Statement. Number n memory cells i = 1, …, n and let xᵢ = 1 or 0 be the stored bits. The words whose checksum S(x) = Σ i·xᵢ leaves a fixed remainder a on division by n + 1 form a code Cₐ that corrects any single 1→0 error. For some a it has at least 2ⁿ/(n + 1) words, so its redundancy is at most log₂(n + 1) bits.

Problem. A word occupies one column of 31 HfO₂ cells. Bit 1 is a closed filament, bit 0 a ruptured one. Filaments may rupture in storage, and none forms anew. The controller writes words of one code Cₐ, but its a is not on record. To read a checksum, row i is driven at i·V₀ with V₀ = 10 mV, the column is held at ground, and the column current is measured. The readings below are made up for this exercise and rounded to four decimals; each lies within ε = 0.0002 mA of the true current.

  all 31 cells open:  I₀ = 0.0155 mA
  all 31 cells closed:  I₁ = 1.0093 mA
  word A, just written, no rupture yet:  I_A = 0.4223 mA
  word B, after storage, at most one rupture:  I_B = 0.5764 mA

Wanted are the conductances of a closed and an open cell, the remainder a, the size of the code, and the cell of word B that ruptured, if any. The model takes ohmic cells, wires without resistance, one conductance G₁ for all closed cells and one conductance G₀ for all open ones. A ruptured cell counts as open.

The comments below are keyed to phrases of the statement and the problem.

1. “corrects any single 1→0 error”
Let cell j rupture. The word y that remains has S(y) = S(x) − j. Write j = 0 for no rupture. Then

  j ≡ a − S(y)  (mod n + 1).

The candidates 0, 1, …, n are n + 1 different remainders, so this fixes j, and closing cell j restores x. The decoder needs the checksum of y and the number a. It does not need the individual bits.

2. “on division by n + 1”
Modulus n is too small. With it, a rupture of cell n changes the checksum by n ≡ 0, so the damaged word is itself a codeword and the error passes unseen. The extra remainder is the one reserved for “no rupture”.

3. “1→0”
The direction is part of the proof. If a filament could also form in cell i, the checksum would rise by i, which modulo n + 1 equals a fall by n + 1 − i. Suppose y has cell j open and a different cell n + 1 − j closed. Closing the first or opening the second then gives two different codewords, and y cannot tell which was stored.

4. “for some a”
Each of the 2ⁿ words has exactly one remainder, so the n + 1 codes C₀, …, Cₙ share out all words. Their average size is 2ⁿ/(n + 1), and the largest is no smaller than the average. This argument does not say which a is the good one. That matters here, since a was chosen by someone else.

5. “at least”, for 31 cells
For n = 31 the sizes can be found for every a. Put ω = exp(2πi/32), with i the imaginary unit in this exponent, and use r for the cell number. The average of ωᵏ⁽ˢ⁻ᵃ⁾ over k = 0, …, 31 is 1 if S ≡ a (mod 32) and 0 otherwise. Summing over all words gives

  |Cₐ| = (1/32) Σₖ ω⁻ᵏᵃ Πᵣ (1 + ωᵏʳ),  k = 0, …, 31,  r = 1, …, 31,

because each cell contributes 1 when open and ωᵏʳ when closed.

The term k = 0 is 2³¹. Any other k has the form 2ᵗ·q with q odd and 0 ≤ t ≤ 4. The product then contains the cell r = 2⁴⁻ᵗ, for which kr = 16q and ωᵏʳ = (−1)^q = −1. That factor is zero, and the whole term vanishes. Hence

  |Cₐ| = 2³¹/32 = 2²⁶ for every a.

The size of the code is settled before a is known, and no choice of a was a bad one.

6. “bits of redundancy”
Redundancy means n − log₂|Cₐ|. For the 31-cell word it is 31 − 26 = 5 bits, equal to log₂ 32.

For other n two refinements are needed. First, the sizes can differ. For n = 4 the codes C₀, …, C₄ have 4, 3, 3, 3 and 3 words, and C₀ has redundancy 2, below log₂ 5 = 2.32. Second, a code of N words carries ⌊log₂ N⌋ whole data bits. From log₂ N ≥ n − log₂(n + 1) it follows that ⌈log₂(n + 1)⌉ extra cells suffice in whole bits.

7. “the column current is measured”
Let M = Σ i = n(n + 1)/2, which is 496 for 31 cells. Closed cells contribute i·V₀·G₁ and open ones i·V₀·G₀, so

  I = V₀[G₀·M + (G₁ − G₀)·S].

The column adds up the checksum by itself. The two reference words have S = 0 and S = M, which gives

  G₀ = I₀/(M·V₀) = 0.00313 mA/V,
  G₁ = I₁/(M·V₀) = 0.2035 mA/V.

An error of at most ε in a current becomes at most ε/(M·V₀) = 4.0 × 10⁻⁵ mA/V in either conductance. In relative terms this is 1.3 % of G₀ and 0.020 % of G₁.

8. “leaves a fixed remainder”
Solving the current law for the checksum removes both conductances and V₀:

  Ŝ = M·(I − I₀)/(I₁ − I₀).

A common scale error of all row voltages therefore changes the inferred conductances but not Ŝ. The readings give

  Ŝ_A = 203.03,  Ŝ_B = 279.94.

A true checksum is an integer. Before rounding to one, the error of Ŝ has to be bounded.

9. “within ε of the true current”
Let the true currents be I + e, I₀ + e₀ and I₁ + e₁, with each error at most ε in magnitude. Write Δ = I₁ − I₀ and s = Ŝ/M. Subtracting the two fractions gives, without approximation,

  S − Ŝ = M·[e − (1 − s)·e₀ − s·e₁] / (Δ + e₁ − e₀).

For 0 ≤ s ≤ 1, which both readings satisfy, the bracket is at most ε + (1 − s)ε + sε = 2ε in magnitude. The denominator is at least Δ − 2ε. Thus

  |S − Ŝ| ≤ B = 2Mε/(Δ − 2ε) = 0.200.

Rounding gives the true checksum if B < 1/2, that is, if

  ε < Δ/(4M + 2) = 5.0 × 10⁻⁴ mA.

The stated ε meets this condition. The nearest integers are S_A = 203 and S_B = 280. Both estimates lie within B of them, as the model demands.

10. “its a is not on record”
Word A is an intact codeword, so its checksum reveals the remainder shared by all codewords:

  a = S_A mod 32 = 11.

Comment 1 then applies to word B, whose original content was never read:

  j = (a − S_B) mod 32 = 19.

Under the premise of at most one rupture, cell 19 has ruptured. Closing it raises the checksum to 299, which again leaves remainder 11.

11. How a reading error reaches a and j
Below the limit of comment 9 the error in a and j is zero, because rounding removes it. Above the limit it can come through in whole steps. If S_A is rounded wrongly by δ_A and S_B by δ_B, then a shifts by δ_A and j by δ_A − δ_B, both modulo 32. A single step in one of the two checksums makes the controller close the wrong cell. The conductances behave differently: their errors shrink in proportion to ε and do not vanish at any nonzero bound.

12. “at most one rupture”
The reading of word B cannot confirm this premise. Two ruptures in cells j and k lower the checksum by j + k. If both cells are open in y and j + k ≡ 19 (mod 32), closing both also gives a word of Cₐ. The current I_B is the same in either case.

13. “one conductance for all closed cells”
Let the difference between closed and open conductance in cell i be D(1 + κᵢ), with |κᵢ| ≤ κ < 1. The open conductances may differ from cell to cell, since their part of the current cancels in I − I₀.

Let K be the sum of i·κᵢ over the closed cells of the word and L the same sum over its open cells. Free of reading errors, the formula of comment 8 would return M(S + K)/(M + K + L). This differs from S by

  [(M − S)·K − S·L] / (M + K + L).

With |K| ≤ κS and |L| ≤ κ(M − S), the magnitude is at most 2κS(M − S)/[M(1 − κ)]. The product S(M − S) is largest at S = M/2, which leaves the bound κM/[2(1 − κ)].

Reading errors add at most B. Both checksums are still rounded correctly if

  κ/(1 − κ) < (1 − 2B)/M,

which here means κ < 0.12 %. Within this spread a and j stand unchanged, while G₀ and G₁ become averages over the cells with weights i/M.

The plot below shows this limit on κ against the bound ε on the reading errors, for 31 cells and the measured I₀ and I₁. Below the line both checksums are sure to be rounded correctly. The limit falls from 0.20 % for exact readings almost to zero at the right edge, close to the largest ε allowed by comment 9, so reading errors and cell spread draw on the same margin.

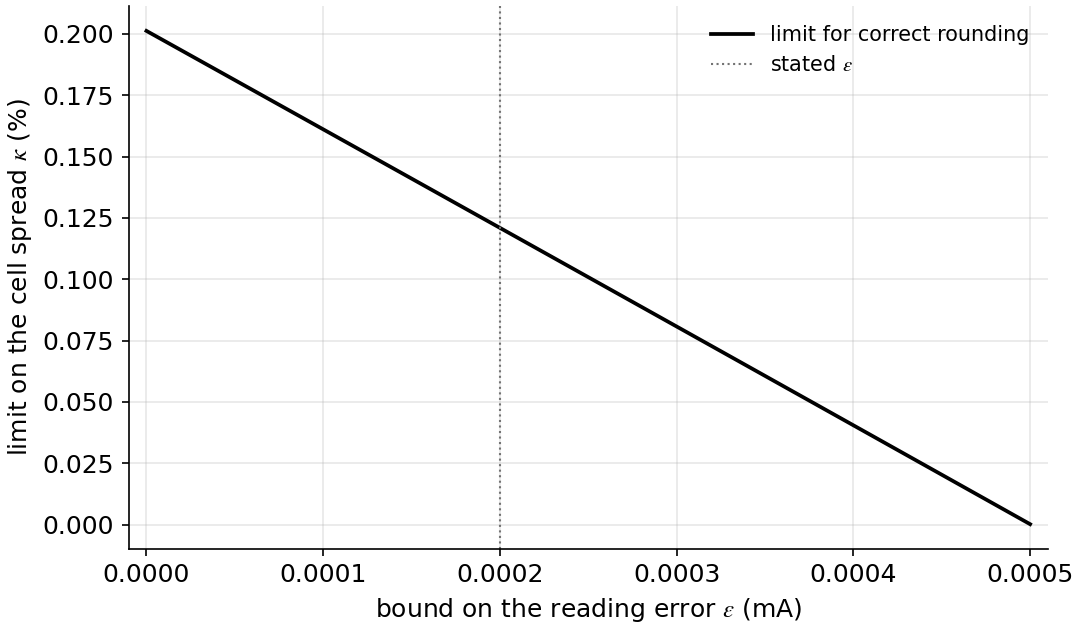

14. Answer
Closed cells have G₁ = 0.2035 mA/V and open cells G₀ = 0.00313 mA/V, each to within 4.0 × 10⁻⁵ mA/V. The code has remainder a = 11, 2²⁶ words and 5 bits of redundancy. In word B the filament of cell 19 has ruptured.